## Depoling temperature of a ferroelectric film in series with a dielectric

A ferroelectric film of thickness $d_f$ and a dielectric spacer of thickness $d_i$ lie between two ideal electrodes joined by a short circuit. The film polarisation $P$ is uniform and normal to the layers. Within these premises the polarised state exists below

$$
T^*=T_0-\Delta T,\qquad 
\Delta T=\frac{1}{a_0\varepsilon_0\left(\varepsilon_b+\varepsilon_i d_f/d_i\right)} ,
$$

and every uniform polarisation vanishes at and above $T^*$. Two derivations follow, one from the free energy and one from the current through the stack.

### Conventions

SI units are used. Fields, polarisation and displacement count as positive along the normal that points from film to spacer. The Landau energy density of the film is

$$
g(P)=\tfrac12 aP^2+\tfrac14 bP^4,\qquad a=a_0(T-T_0),\qquad a_0>0,\; b>0 .
$$

The positive $b$ makes the transition second order. A potential whose quadratic term is written $\alpha_0(T-T_0)P^2$ has $a_0=2\alpha_0$.

The film is under a fixed compressive in-plane strain, and its polar axis is taken along the normal. The coefficients $T_0$ and $b$ are those of the strained film, so the effect of strain is already in them. $T_0$ is the temperature at which the quadratic coefficient vanishes at zero film field.

$P$ is the part of the polarisation described by $g$. The remaining response of the film is linear and gives the relative background permittivity $\varepsilon_b$. The spacer is linear with relative permittivity $\varepsilon_i$. Hence

$$
D=\varepsilon_0\varepsilon_bE_f+P=\varepsilon_0\varepsilon_iE_i ,
$$

where the equality of the two displacements states that the interface carries no free charge. Two abbreviations are used below:

$$
\kappa=\frac{\varepsilon_i d_f}{d_i},\qquad 
\lambda=\frac{1}{\varepsilon_0(\varepsilon_b+\kappa)} .
$$

### First derivation: minimum of the free energy

Take $P$ and $D$ as independent variables. The film field is $E_f=(D-P)/(\varepsilon_0\varepsilon_b)$ and the spacer field is $E_i=D/(\varepsilon_0\varepsilon_i)$. Adding the Landau energy and the field energies gives, per unit area,

$$
U(P,D)=d_f\left[\tfrac12aP^2+\tfrac14bP^4+\frac{(D-P)^2}{2\varepsilon_0\varepsilon_b}\right]+\frac{d_iD^2}{2\varepsilon_0\varepsilon_i}.
$$

At zero voltage the external circuit does no work when charge flows between the electrodes. At fixed temperature, equilibrium is therefore a minimum of $U$ in both variables.

**Elimination of $D$.** The derivative

$$
\frac{\partial U}{\partial D}=\frac{d_f(D-P)}{\varepsilon_0\varepsilon_b}+\frac{d_iD}{\varepsilon_0\varepsilon_i}=E_fd_f+E_id_i
$$

is the voltage across the stack. Setting it to zero and multiplying by $\varepsilon_0\varepsilon_b\varepsilon_i/d_i$ gives $\kappa(D-P)+\varepsilon_bD=0$, so

$$
D=\frac{\kappa}{\varepsilon_b+\kappa}\,P,\qquad 
D-P=-\frac{\varepsilon_b}{\varepsilon_b+\kappa}\,P .
$$

The second derivative of $U$ with respect to $D$ is positive, so this is the minimum over $D$ for each $P$. The two field energies, divided by $d_f$, then add up to

$$
\frac{P^2}{2\varepsilon_0}\,\frac{\varepsilon_b+\kappa}{(\varepsilon_b+\kappa)^2}=\tfrac12\lambda P^2 .
$$

**Minimum over $P$.** The remaining energy is

$$
\frac{U_{\min}(P)}{d_f}=\tfrac12AP^2+\tfrac14bP^4,\qquad A=a_0(T-T_0)+\lambda .
$$

For $A\ge0$ this function increases with $P^2$, and its single minimum is $P=0$. For $A<0$ the point $P=0$ is a maximum. The stationary points

$$
P=\pm P_s,\qquad P_s^2=-\frac{A}{b}
$$

have curvature $A+3bP_s^2=-2A>0$ and are minima. The change occurs at $A=0$, that is at

$$
T^*=T_0-\frac{\lambda}{a_0}
=T_0-\frac{1}{a_0\varepsilon_0(\varepsilon_b+\varepsilon_id_f/d_i)} .
$$

Since $A=a_0(T-T^*)$, the polarisation below the limit obeys $P_s^2=a_0(T^*-T)/b$. On slow heating it falls continuously to zero at $T^*$.

### Second derivation: relaxation in the equivalent circuit

This route follows the current through the stack and minimises no energy. Per unit area, the film background and the spacer are capacitors

$$
C_b=\frac{\varepsilon_0\varepsilon_b}{d_f},\qquad C_i=\frac{\varepsilon_0\varepsilon_i}{d_i}.
$$

**Voltage across the film.** The current through the film is the sum of the polarisation current and the background current. It equals the current through the spacer:

$$
\dot P+C_b\dot V_f=C_i\dot V_i .
$$

The short circuit imposes $V_i=-V_f$, hence $\dot P=-(C_b+C_i)\dot V_f$. The polarisation current thus charges the two capacitors in parallel. With no free charge at the interface, $V_f=0$ when $P=0$, and integration gives

$$
V_f=-\frac{P}{C_b+C_i},\qquad 
E_f=\frac{V_f}{d_f}=-\frac{P}{\varepsilon_0(\varepsilon_b+\varepsilon_id_f/d_i)}=-\lambda P .
$$

**Motion of the polarisation.** Let $P$ relax at a rate proportional to the difference between the film field and the field $aP+bP^3$ that would hold it at rest. With a viscosity $\rho>0$,

$$
\rho\dot P=E_f-aP-bP^3=-AP-bP^3,\qquad A=a_0(T-T_0)+\lambda .
$$

For $u=P^2$ this becomes $\dot u=-(2/\rho)(Au+bu^2)$. With the initial value $u_0>0$ and $A\ne0$, the solution is

$$
u(t)=\frac{Au_0}{(A+bu_0)\,e^{2At/\rho}-bu_0}.
$$

The long-time behaviour has three cases:

- For $A>0$ the exponential grows and $u\to0$. The film depoles from any uniform initial polarisation.
- For $A=0$ direct integration gives $u=u_0/(1+2bu_0t/\rho)$, which also tends to zero.
- For $A<0$ the exponential vanishes and $u\to-A/b$. The film keeps a polarisation.

The boundary is again $A=0$, which is $T=T^*$ with the same lowering $\Delta T=\lambda/a_0$. The viscosity sets the pace of the relaxation and cancels from the limit.

### Meaning of the lowering

The electrode charge density has magnitude $|D|$, and the fraction of $P$ that it leaves unscreened is

$$
\theta=\frac{P-D}{P}=\frac{\varepsilon_b}{\varepsilon_b+\kappa},
\qquad\text{so}\qquad 
\Delta T=\frac{\theta}{a_0\varepsilon_0\varepsilon_b}.
$$

At fixed $a_0$ and $\varepsilon_b$ the lowering is proportional to the unscreened fraction. In terms of the thicknesses,

$$
\Delta T=\frac{d_i}{a_0\varepsilon_0(\varepsilon_id_f+\varepsilon_bd_i)} .
$$

The denominator grows with $d_i$, so doubling the spacer thickness less than doubles $\Delta T$. Solving for the film thickness at a permitted lowering gives

$$
d_f=\frac{d_i}{\varepsilon_i}\left(\frac{1}{a_0\varepsilon_0\Delta T}-\varepsilon_b\right),
$$

which is positive for $\Delta T<1/(a_0\varepsilon_0\varepsilon_b)$.

### Model of a PbTiO₃ film with a SrTiO₃ spacer

The film is 20 nm thick. Its background permittivity is set to the mean high-frequency dielectric constant of PbTiO₃, 6.25 (compiled value, He 2017). The model assumes that this mean holds along the normal of the strained film.

The other parameters are assumed: $a_0=$ 8 × 10⁵ V m C⁻¹ K⁻¹, $T_0=$ 900 K, and a spacer permittivity $\varepsilon_i=$ 100 that stays constant over the temperatures in the table. The permittivity that enters $T^*$ is the one at $T^*$, so the assumed value refers to the heated spacer.

| Spacer thickness (nm) | Unscreened fraction (%) | $\Delta T$ (K) | $T^*$ (K) |
|---|---|---|---|
| 1 | 0.312 | 70.4 | 829.6 |
| 2 | 0.621 | 140.3 | 759.7 |
| 4 | 1.23 | 278.9 | 621.1 |

If the lowering may not exceed 50 K with the 2 nm spacer, the film must be at least 56.3 nm thick. These temperatures and thicknesses belong to the model with its assumed parameters.

The depoling temperature climbs steeply with thickness in thin films and then levels off towards $T_0$. The curves show $T^*$ against $d_f$ for spacers of 1, 2 and 4 nm, with $\varepsilon_b=$ 6.25, $\varepsilon_i=$ 100, $a_0=$ 8 × 10⁵ V m C⁻¹ K⁻¹ and $T_0=$ 900 K held fixed. The curve for the 2 nm spacer reaches the lowest permitted $T^*$, 50 K below $T_0$, at the required film thickness of 56.3 nm.

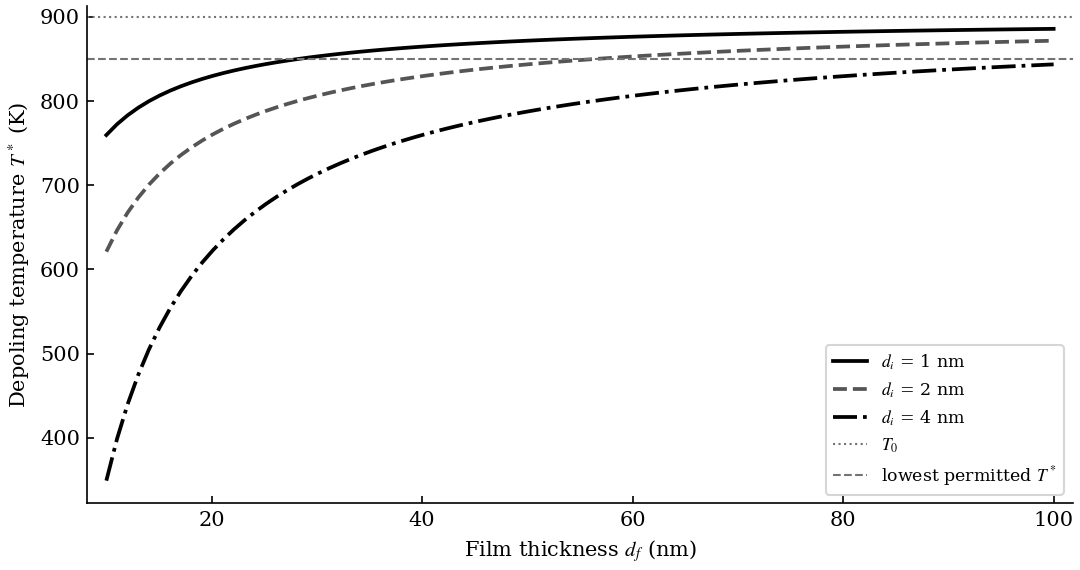

### What each route assumes

**Both routes** assume:

- a uniform $P$ along the normal, so that division into domains is excluded;
- ideal electrodes at equal potential and an interface without free charge;
- a linear background and a linear spacer;
- the field relation $aP+bP^3$ with $b>0$, and coefficients $a_0$, $T_0$ and $b$ that do not depend on $d_i$.

**The energy route** also assumes that the film and the fields have a common free energy and that the stack reaches its minimum at fixed temperature. It needs no law of motion.

**The circuit route** also assumes the relaxation law with $\rho>0$, a constant temperature during relaxation, and a background and spacer that respond without delay. It needs neither a field energy nor a minimum principle.